Dear colleague,

A microwave field parallel to the static field amplifies the uniform precession of your film once it supplies energy faster than damping removes it. I derive this threshold below and then change one thing at a time, predicting each response before I calculate it.

## The model

I represent your CoFeB film by a model film with assumed parameters: magnetisation $\mu_0M$ = 1.2 T, Gilbert damping $\alpha$ = 0.005 and gyromagnetic ratio $\gamma/2\pi$ = 28 GHz/T. All results belong to this model.

The static field, $\mu_0H$ = 100 mT, lies in the plane along $z$, and $y$ is the film normal. The magnetisation is uniform, with unit vector $\mathbf m$. The effective field consists of the static field, the demagnetising field $-Mm_y\hat{\mathbf y}$ and the pump $h\cos(2\omega t)\,\hat{\mathbf z}$. There is no further anisotropy and no thermal noise. With $\gamma>0$, the Landau–Lifshitz–Gilbert equation is

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Write $\omega_H=\gamma\mu_0H$, $\omega_M=\gamma\mu_0M$, $\omega_N=\omega_H+\omega_M$, $\omega_h=\gamma\mu_0h$ and $p=\omega_h\cos2\omega t$. To first order in $m_x$ and $m_y$,

$$\dot m_x=-(\omega_N+p)\,m_y-\alpha\dot m_y,\qquad \dot m_y=(\omega_H+p)\,m_x+\alpha\dot m_x. \tag{1}$$

## The threshold

Without pump and damping, the magnetisation precesses at $\omega_0=\sqrt{\omega_H\omega_N}$ on an ellipse of axis ratio $\sqrt{\omega_N/\omega_H}$. Its energy is proportional to $E=\tfrac12(\omega_Hm_x^2+\omega_Nm_y^2)$. With $m_z=1-\tfrac12(m_x^2+m_y^2)$, Eq. (1) gives

$$\dot E=p\,\dot m_z-\alpha(\dot m_x^2+\dot m_y^2).$$

On a circle $m_z$ would be constant and the pump would do no work. On an ellipse $m_z$ oscillates at $2\omega_0$, so a pump with $\omega=\omega_0$ can feed the motion.

To find the rates, introduce $a=\sqrt{\omega_H}\,m_x+i\sqrt{\omega_N}\,m_y$. Dropping terms in $\alpha^2$ and $\alpha\omega_h$, Eq. (1) becomes

$$\dot a=(i\omega_0-\Gamma)\,a+\frac{\alpha\omega_M}{2}a^*+\frac{ip}{2\omega_0}\left[(\omega_H+\omega_N)\,a+\omega_Ma^*\right],$$

where $\Gamma=\alpha(\omega_H+\omega_M/2)$ is the amplitude decay rate. Put $a=c\,e^{i\omega t}$ and $\delta=\omega_0-\omega$. I take $\Gamma$, $|\delta|$ and $\omega_h(\omega_H+\omega_N)/\omega_0$ to be small compared with $\omega_0$, and average over a period:

$$\dot c=(i\delta-\Gamma)\,c+i\kappa\,c^*,\qquad \kappa=\frac{\omega_h\omega_M}{4\omega_0}.$$

The substitution $c=e^{i\pi/4}(u+iv)$ separates two real quadratures:

$$\dot u=(\kappa-\Gamma)\,u-\delta v,\qquad \dot v=\delta u-(\kappa+\Gamma)\,v. \tag{2}$$

Their exponents are $-\Gamma\pm\sqrt{\kappa^2-\delta^2}$. By gain I mean exponential growth of the amplitude at long times under a steady pump, which requires a positive value of

$$\lambda=-\Gamma+\sqrt{\kappa^2-\delta^2}, \tag{3}$$

that is, $\kappa^2>\Gamma^2+\delta^2$. On resonance the condition is $h>h_{\rm th}$, with

$$\boxed{\gamma\mu_0h_{\rm th}=\frac{4\alpha\,\omega_0\,(\omega_H+\omega_M/2)}{\omega_M}} \tag{4}$$

In terms of $x=M/H$, which fixes the shape of the orbit,

$$\kappa=\frac{\omega_h\,x}{4\sqrt{1+x}},\qquad h_{\rm th}=2\alpha H\,\frac{(2+x)\sqrt{1+x}}{x}. \tag{5}$$

The reference film has $x$ = 12 and $\Gamma$ = 0.616 ns⁻¹. It needs a pump at 20.2 GHz, and $\mu_0h_{\rm th}$ = 4.21 mT. I take a working pump amplitude of 6 mT, for which $\kappa$ = 0.878 ns⁻¹. In the first four changes the pump frequency follows the resonance.

## Double the damping

The orbit and its frequency do not depend on $\alpha$ at this order, so the coupling $\kappa$ stays fixed while the loss doubles. You should need twice the pump field. Equation (4) gives 8.41 mT, above the working amplitude, so the gain is lost.

## Double the static field

A stronger field makes the orbit rounder, which weakens the coupling, and it increases $\Gamma$. Both effects raise the threshold. For $x\gg1$, $\Gamma\simeq\alpha\omega_M/2$ and $\kappa\simeq(\omega_h/4)\sqrt{M/H}$, so the first estimate is a factor $\sqrt2$. The increase in loss should push it higher.

The calculation multiplies $\kappa$ by 0.681 and $\Gamma$ by 1.14. The threshold rises by a factor of 1.68, to 7.06 mT, and again the gain is lost.

## Halve the magnetisation

Now the effects compete: the orbit is rounder, but the loss is smaller. For $x\gg1$ the loss scales as $M$ and the coupling as $\sqrt M$, so the loss should decide the sign. I predict a lower threshold, with $1/\sqrt2$ as the first estimate of the factor.

The value of $x$ is the same as for the doubled field, so $\kappa$ is again multiplied by 0.681. This time $\Gamma$ is multiplied by 0.571, and the threshold by 0.839. The sign is as predicted. The reduction is smaller than estimated, because the part $\alpha\omega_H$ of the loss does not fall and the coupling falls faster than $\sqrt M$.

Further reduction of $M$ eventually reverses the response. At fixed $H$, Eq. (5) gives

$$\frac{d\ln h_{\rm th}}{dx}=\frac{x^2-2x-4}{2x(1+x)(2+x)},$$

which changes sign at $x=1+\sqrt5$. The threshold has its minimum there, 3.33 mT at $\mu_0M$ = 0.324 T. It diverges as $M\to0$, where the orbit becomes circular.

A lower threshold need not mean faster growth. On resonance $\lambda=\kappa-\Gamma$ is a straight line in $h$, and halving $M$ reduces its slope. The lines for the two films cross at 5.66 mT. At the working amplitude, which lies above this crossing, the film with the lower threshold amplifies more slowly.

The pump amplitude $\mu_0h$ varies along the horizontal axis of the plot, which shows $\lambda$ on resonance for the reference film and for each of the three changes so far, with the other parameters at their reference values. Each line crosses zero at its threshold: doubling $\alpha$ lowers the line without tilting it, while doubling $H$ and halving $M$ both multiply its slope by 0.681. At the working amplitude of 6 mT, only the reference film and the film with half the magnetisation have gain.

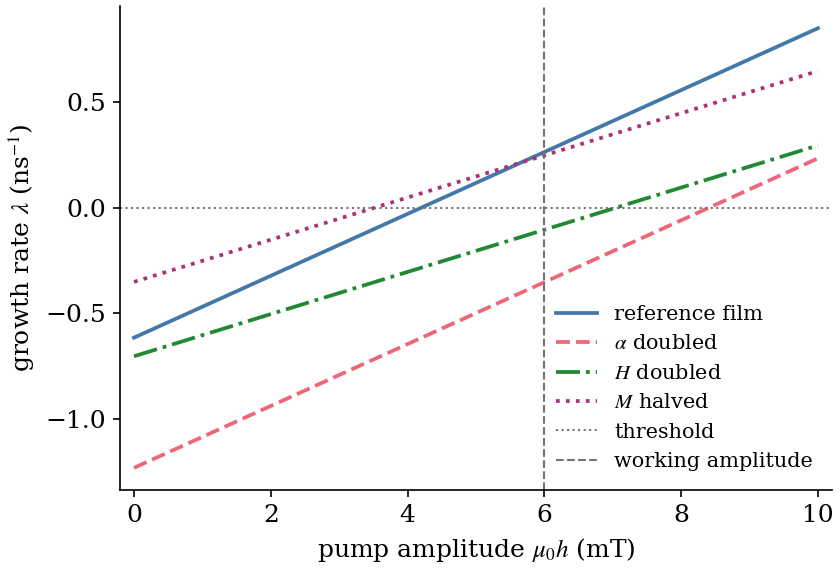

## Raise the gyromagnetic ratio by a tenth

Every rate in Eq. (1) is proportional to $\gamma$, so this change rescales time and should leave the balance of pump and loss untouched. Indeed, $\gamma$ is absent from $h_{\rm th}$ in Eq. (5). The threshold stays at 4.21 mT, while the pump frequency and $\lambda$ both rise by a tenth.

## Offset the field without retuning the pump

The precession now slips in phase against the pump. An offset $\Delta H$ of either sign should therefore raise the threshold, by a factor of order $\sqrt2$ when the slip rate $|\delta|$ matches the decay rate $\Gamma$.

I keep $\Gamma$ and $\kappa$ at their reference values and take $\delta$ to first order in $\Delta H$. Since $\partial\omega_0/\partial\omega_H=(\omega_H+\omega_M/2)/\omega_0$, we have $\delta/\Gamma=\Delta H/H_w$, with $\mu_0H_w=\alpha\omega_0/\gamma$. Equation (3) then gives

$$\frac{h_{\rm th}(\Delta H)}{h_{\rm th}(0)}=\sqrt{1+\left(\frac{\Delta H}{H_w}\right)^2}.$$

Here $\mu_0H_w$ = 1.80 mT. An offset of ±2 mT raises the threshold by a factor of 1.5, enough to remove the gain. At the working amplitude you must hold the field within 1.8 mT of resonance.

The table collects these five responses, with $\lambda$ evaluated at 6 mT.

| Change | Pump frequency (GHz) | Threshold (mT) | $\lambda$ (ns⁻¹) |
|---|---|---|---|
| None | 20.2 | 4.21 | 0.26 |
| $\alpha$ doubled | 20.2 | 8.41 | −0.35 |
| $H$ doubled | 29.6 | 7.06 | −0.11 |
| $M$ halved | 14.8 | 3.53 | 0.25 |
| $\gamma$ raised by a tenth | 22.2 | 4.21 | 0.29 |
| Field offset, pump not retuned | 20.2 | 6.3 | −0.06 |

## Shift the phase of the signal

Return to the reference film on resonance, and let the signal start as $m_x\propto\cos(\omega t+\pi/4+\theta)$, so that $u\propto\cos\theta$ and $v\propto\sin\theta$. The pump amplifies $u$ and suppresses $v$. After a pulse of length $\tau$ with $\kappa\tau\gg1$, the projection on $u$ should dominate, so a shift of $\theta=\pi/3$ should halve the output.

Equation (2) gives the ratio of final to initial amplitude:

$$G(\theta)=e^{-\Gamma\tau}\sqrt{e^{2\kappa\tau}\cos^2\theta+e^{-2\kappa\tau}\sin^2\theta}.$$

For $\tau$ = 5 ns at the working amplitude, $\kappa\tau$ = 4.39. Then $G(0)$ = 3.72 and $G(\pi/3)$ = 1.86, which confirms the prediction. At $\theta=\pi/2$ the signal decays at the rate $\kappa+\Gamma$ = 1.49 ns⁻¹, faster than with the pump off.

Finally, Eq. (2) is unchanged when $u$ and $v$ both change sign. If your gate encodes its two logic values as $\theta=0$ and $\theta=\pi$, this pulse amplifies both equally and preserves their opposite signs, and $G$ exceeds one for phase errors up to 74°.